# A spurious principal component from trace time jitter

## Premises and conventions

A sensor trace is recorded once per run over a window $0\le t\le L$. Suppose every run follows the same curve $s(t)$, but the time origin of the record is displaced by a random amount $\tau$:

$$x(t)=s(t-\tau). \tag{1}$$

A positive $\tau$ makes the trace appear late. The process itself is identical in all runs, so any component that principal component analysis (PCA) finds in these records is spurious: it describes the timing of the record. We derive its loading and its eigenvalue from three premises.

1. The curve $s$ is defined for all $t$ and has three bounded, continuous derivatives. Its slope is nonzero somewhere in the record.
2. The shift $\tau$ is constant within a run. Its distribution is symmetric about zero, with variance $v$ and finite moments $\mu_4=\mathrm E[\tau^4]$ and $\mu_6=\mathrm E[\tau^6]$, where $\mathrm E$ is the average over runs.
3. PCA uses the population covariance of the mean-centred traces, without rescaling individual time points.

For continuous traces the inner product and norm are

$$\langle f,g\rangle=\int_0^L f(t)\,g(t)\,dt,\qquad \|f\|^2=\langle f,f\rangle .$$

For $N$ samples at $t_i=(i-\tfrac12)\Delta t$, with $L=N\Delta t$, replace the integral by $\Delta t\sum_i f(t_i)g(t_i)$. Steps 1 to 4 hold for either choice.

With the mean trace $m(t)=\mathrm E[x(t)]$, the covariance is

$$C(t,u)=\mathrm E\big[(x(t)-m(t))(x(u)-m(u))\big].$$

It acts on a function as $(Cf)(t)=\langle C(t,\cdot),f\rangle$. A **loading** is a unit-norm eigenfunction of $C$. The **score** of a run is the inner product of the loading with $x-m$, and the **eigenvalue** is the variance of that score. For a temperature trace the eigenvalue has the unit K² s.

## Step 1: Expand the shifted trace

Split the record into parts that are odd and even in $\tau$, writing $x=s+o+e$ with

$$o(t)=\tfrac12\big[s(t-\tau)-s(t+\tau)\big],\qquad e(t)=\tfrac12\big[s(t-\tau)+s(t+\tau)\big]-s(t).$$

Apply Taylor's theorem with integral remainder to $s(t-\tau)$ and $s(t+\tau)$. The even powers of $\tau$ cancel in $o$, and the odd powers cancel in $e$, leaving

$$o(t)=-\tau s'(t)+r(t), \tag{2}$$

$$r(t)=-\frac{\tau^3}{4}\int_0^1(1-\xi)^2\big[s'''(t-\xi\tau)+s'''(t+\xi\tau)\big]\,d\xi ,$$

$$e(t)=\frac{\tau^2}{2}\int_0^1(1-\xi)\big[s''(t-\xi\tau)+s''(t+\xi\tau)\big]\,d\xi .$$

The term $-\tau s'(t)$ converts a timing error into a signal error in proportion to the local slope.

To bound the rest, let $B_2$ and $B_3$ be upper bounds on the norms of all time-shifted copies of $s''$ and $s'''$. The norm of an integral is at most the integral of the norm. Since $(1-\xi)$ integrates to $1/2$ and $(1-\xi)^2$ to $1/3$,

$$\|e\|\le\frac{\tau^2}{2}B_2,\qquad \|r\|\le\frac{|\tau|^3}{6}B_3. \tag{3}$$

## Step 2: Form the covariance

By premise 2, an odd function of $\tau$ averages to zero. Hence $\mathrm E[o]=0$, the mean is $m=s+\mathrm E[e]$, and

$$x-m=o+\tilde e,\qquad \tilde e=e-\mathrm E[e].$$

The product $o(t)\tilde e(u)$ is also odd in $\tau$, so the cross terms drop out of the covariance:

$$C(t,u)=\mathrm E[o(t)o(u)]+\mathrm E[\tilde e(t)\tilde e(u)].$$

Inserting (2) and using $\mathrm E[\tau^2]=v$ gives

$$C(t,u)=v\,s'(t)s'(u)+H(t,u), \tag{4}$$

with the remainder

$$H(t,u)=-s'(t)\,\mathrm E[\tau r(u)]-\mathrm E[\tau r(t)]\,s'(u)+\mathrm E[r(t)r(u)]+\mathrm E[\tilde e(t)\tilde e(u)].$$

By (3), each term of $H$ is of fourth or higher order in $\tau$. The leading covariance is therefore $C_0(t,u)=v\,s'(t)s'(u)$.

## Step 3: Solve the eigenvalue problem

Applied to any function $f$, the leading covariance gives

$$(C_0f)(t)=v\,s'(t)\,\langle s',f\rangle .$$

The output is a multiple of $s'$. Every function orthogonal to $s'$ thus has eigenvalue zero, while $f=s'$ gives $C_0s'=v\|s'\|^2s'$. There is one nonzero eigenvalue, and its loading (defined up to sign) and value are

$$\boxed{\;p(t)=\frac{s'(t)}{\|s'\|},\qquad \lambda_J=v\,\|s'\|^2=v\int_0^L s'(t)^2\,dt\;} \tag{5}$$

The loading vanishes on plateaus and is largest where the trace is steepest. To leading order the score is

$$\langle p,x-m\rangle=-\tau\,\|s'\| ,$$

so a control chart of this score is a chart of the timing error.

For sampled data the operator is $\Delta t$ times the matrix $C(t_i,t_j)$. The unweighted covariance matrix therefore has the eigenvalue $\lambda_J/\Delta t=v\sum_i s'(t_i)^2$.

## Step 4: Bound the error

The operator norm of a kernel $f(t)g(u)$ is $\|f\|\,\|g\|$. Apply this to each term of $H$, use (3), and note that $\mathrm E\|\tilde e\|^2\le\mathrm E\|e\|^2$ because centring cannot raise a mean square. The result is

$$\|H\|\le\varepsilon=\frac{\mu_4}{3}\|s'\|B_3+\frac{\mu_6}{36}B_3^2+\frac{\mu_4}{4}B_2^2. \tag{6}$$

For Gaussian jitter, $\mu_4=3v^2$ and $\mu_6=15v^3$, so $\varepsilon$ is of order $v^2$ while $\lambda_J$ is of order $v$.

Weyl's inequality states that a symmetric perturbation moves each ordered eigenvalue of a compact symmetric operator by at most the norm of the perturbation. The eigenvalues $\lambda_1\ge\lambda_2\ge\dots$ of the full covariance thus satisfy

$$|\lambda_1-\lambda_J|\le\varepsilon,\qquad 0\le\lambda_k\le\varepsilon\quad(k\ge2). \tag{7}$$

For the loading, define the projection $Pf=f-p\,\langle p,f\rangle$, which removes the part of $f$ along $p$. Let $q$ be the first loading of $C$, and let $\delta$ be its angle to $p$, so that $\|Pq\|=\sin\delta$. Applying $P$ to $Cq=\lambda_1q$ and using $PC_0=0$ gives $\lambda_1Pq=PHq$. For $\varepsilon<\lambda_J$ it follows that

$$\sin\delta\le\frac{\varepsilon}{\lambda_J-\varepsilon}. \tag{8}$$

Result (5) therefore describes the first component whenever premises 1 to 3 hold and $\varepsilon\ll\lambda_J$.

## Step 5: Add noise and a real process mode

Now take sampled records

$$x(t_i)=s(t_i-\tau)+a\,h(t_i)+n_i .$$

Here $h$ is the unit-norm shape of a real process variation, and its amplitude $a$ has mean zero and variance $\lambda_P$. The noise values $n_i$ have mean zero and variance $\sigma^2$. Assume that $\tau$, $a$ and all the $n_i$ are independent, so that their covariances add.

The noise contributes $\sigma^2\Delta t$ times the identity operator. It raises every eigenvalue by $\sigma^2\Delta t$ and leaves the loadings unchanged.

The process mode can overlap with $p$. Choose the sign of $h$ so that $c=\langle p,h\rangle\ge0$, and suppose $c<1$. Then $h=c\,p+\sqrt{1-c^2}\,p_\perp$, where $p_\perp$ is a unit function orthogonal to $p$. In the basis $(p,p_\perp)$, the leading jitter covariance plus the process covariance is

$$M=\begin{pmatrix}\lambda_J+\lambda_Pc^2&\lambda_Pc\sqrt{1-c^2}\\ \lambda_Pc\sqrt{1-c^2}&\lambda_P(1-c^2)\end{pmatrix}.$$

Its trace is $\lambda_J+\lambda_P$ and its determinant is $\lambda_J\lambda_P(1-c^2)$, so its eigenvalues are

$$\lambda_\pm=\tfrac12\Big[\lambda_J+\lambda_P\pm\sqrt{(\lambda_J-\lambda_P)^2+4c^2\lambda_J\lambda_P}\Big]. \tag{9}$$

A rotation by $\theta$ diagonalises $M$ when $\tan2\theta=2M_{12}/(M_{11}-M_{22})$. For $\lambda_J>\lambda_P$, the first loading is thus turned from $p$ toward $h$ by the angle $\theta<\pi/4$ given by

$$\tan2\theta=\frac{2\lambda_Pc\sqrt{1-c^2}}{\lambda_J+\lambda_P(2c^2-1)}. \tag{10}$$

If $c=0$, jitter and process appear as separate components. Otherwise they mix, and the first loading approaches $p$ as $\lambda_J/\lambda_P$ grows.

## Step 6: Remove the spurious component

The score found in Step 3 gives an estimate of each run's shift:

$$\hat\tau=-\frac{\langle s',x-m\rangle}{\|s'\|^2}.$$

Adding $\hat\tau s'$ to the centred record is the same as projecting it, since $x-m+\hat\tau s'=P(x-m)$. Because $Ps'=0$, the jitter covariance after this correction is $PHP$, whose eigenvalues are at most $\varepsilon$.

The correction also changes the process mode from $h$ to $Ph$, with $\|Ph\|^2=1-c^2$. The process variance that remains is

$$\lambda_P(1-c^2). \tag{11}$$

The missing fraction $c^2$ has been read as timing: a real amplitude $a$ changes $\hat\tau$ by $-ac/\|s'\|$.

## Numerical illustration: a lamp-heated wafer ramp

Consider a model trace in which the wafer temperature rises by $\Delta T$ = 600 K at $R$ = 150 K/s. The ramp starts at $t_a$ = 3 s, lasts $D=\Delta T/R$ = 4.0 s and ends at $t_b=t_a+D$. The window is $L$ = 10 s, sampled every $\Delta t$ = 0.1 s.

The following model parameters are assumed:

- Gaussian timing jitter with $\sqrt v$ = 30 ms;
- Gaussian rounding of the ramp corners with width $w$ = 0.25 s;
- sensor noise with $\sigma$ = 0.5 K;
- a real temperature offset, constant within a run, with standard deviation $\sigma_b$ = 1 K.

**Norms.** With $\Phi$ the standard normal distribution function, the slope of the rounded ramp is

$$s'(t)=R\left[\Phi\!\left(\frac{t-t_a}{w}\right)-\Phi\!\left(\frac{t-t_b}{w}\right)\right].$$

This is a rectangle of height $R$ and length $D$ convolved with a Gaussian of variance $w^2$. Its squared integral over all time is the rectangle's autocorrelation, $R^2\max(D-|y|,0)$, averaged over a Gaussian lag $y$ of variance $2w^2$. The mean of $|y|$ is $2w/\sqrt\pi$.

The second derivative consists of two Gaussian pulses of area $\pm R$. Each contributes $R^2/(2\sqrt\pi\,w)$ to the integral of $s''^2$ and $R^2/(4\sqrt\pi\,w^3)$ to that of $s'''^2$. Integrals over all time bound those over any shifted window, so they supply $B_2$ and $B_3$ for the continuous inner product. Dropping terms that carry the factor $\exp(-D^2/4w^2)$ = 1.6 × 10⁻²⁸, we obtain

$$\|s'\|^2=R^2\Big(D-\frac{2w}{\sqrt\pi}\Big),\qquad B_2^2=\frac{R^2}{\sqrt\pi\,w},\qquad B_3^2=\frac{R^2}{2\sqrt\pi\,w^3}.$$

The first expression equals 8.37 × 10⁴ K²/s. Both the integral over the window and the sampled sum agree with it to better than one part in a million.

**The spurious component.** In mid-ramp the jitter produces a temperature scatter of $R\sqrt v$ = 4.5 K. Equation (5) gives $\lambda_J$ = 75.29 K² s, with a loading that is flat along the ramp and falls to zero on both plateaus. The bound (6) is $\varepsilon$ = 0.180 K² s, or 0.24 % of $\lambda_J$.

As a check, the sampled covariance of (1) can be diagonalised without any Taylor expansion. Averaging over 11 Gaussian-weighted shifts spaced by $\sqrt v$ gives the last column below.

| Quantity | From (5), (7) and (8) | Direct diagonalisation |
|---|---|---|
| First eigenvalue (K² s) | 75.29 ± 0.18 | 75.25 |
| Second eigenvalue (K² s) | at most 0.18 | 0.020 |
| $\sin\delta$ | at most 0.0024 | 9.5 × 10⁻⁴ |

**Comparison with the real variation.** The offset has the shape $h=1/\sqrt L$ and the variance $\lambda_P=\sigma_b^2L$ = 10 K² s. Since the slope integrates to $\Delta T$, the overlap is $c=\Delta T/(\|s'\|\sqrt L)$ = 0.656. The noise adds $\sigma^2\Delta t$ = 0.025 K² s to each eigenvalue.

Equation (9) gives $\lambda_+$ = 79.9 K² s and $\lambda_-$ = 5.37 K² s. By (10), the first loading lies 3.8° from the pure jitter shape. With its share of the noise, this component carries 91 % of the total variance $\lambda_J+\lambda_P+\sigma^2L$.

In this model the jitter eigenvalue is 7.5 times that of the real offset, and the two become equal at $\sqrt v=\sigma_b\sqrt L/\|s'\|$ = 10.9 ms. After the correction of Step 6, the offset retains 5.70 K² s by (11). This exceeds the remaining jitter bound $\varepsilon$ more than tenfold, so the real variation dominates the first component of the corrected traces.

An avoided crossing near $\sqrt v$ = 10.9 ms marks where jitter takes over the first component in the plot of the eigenvalues (9) against $\sqrt v$, drawn without the noise for fixed $\lambda_P$ = 10 K² s and $c$ = 0.656. For weak jitter, $\lambda_+$ stays close to the variance $\lambda_P$ of the real offset. For strong jitter it follows $\lambda_J$, while $\lambda_-$ levels off at $\lambda_P(1-c^2)$, the same variance that the offset retains after the correction.

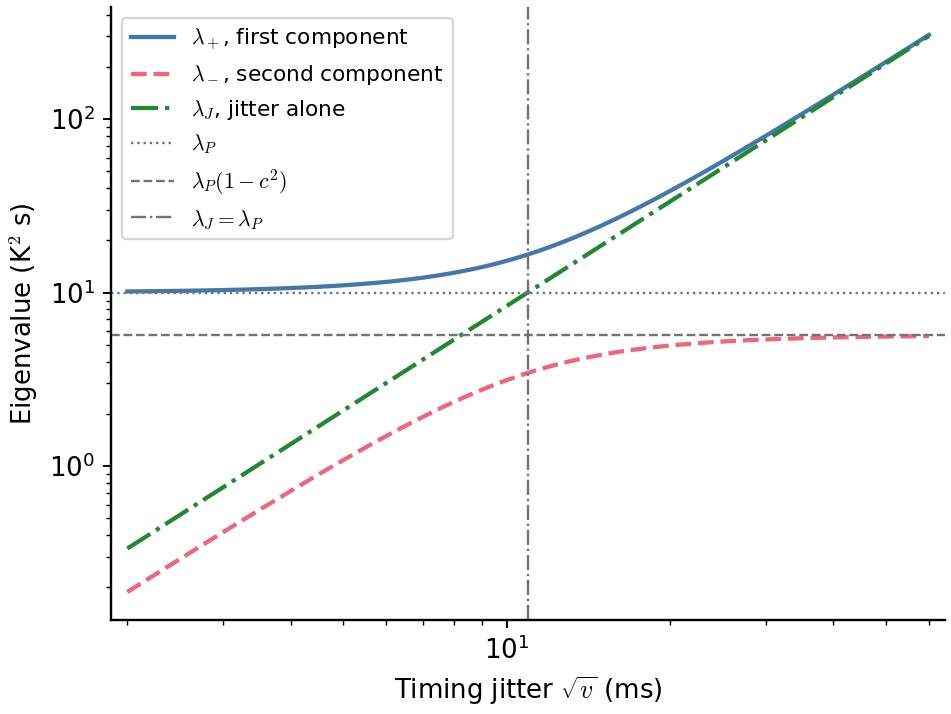

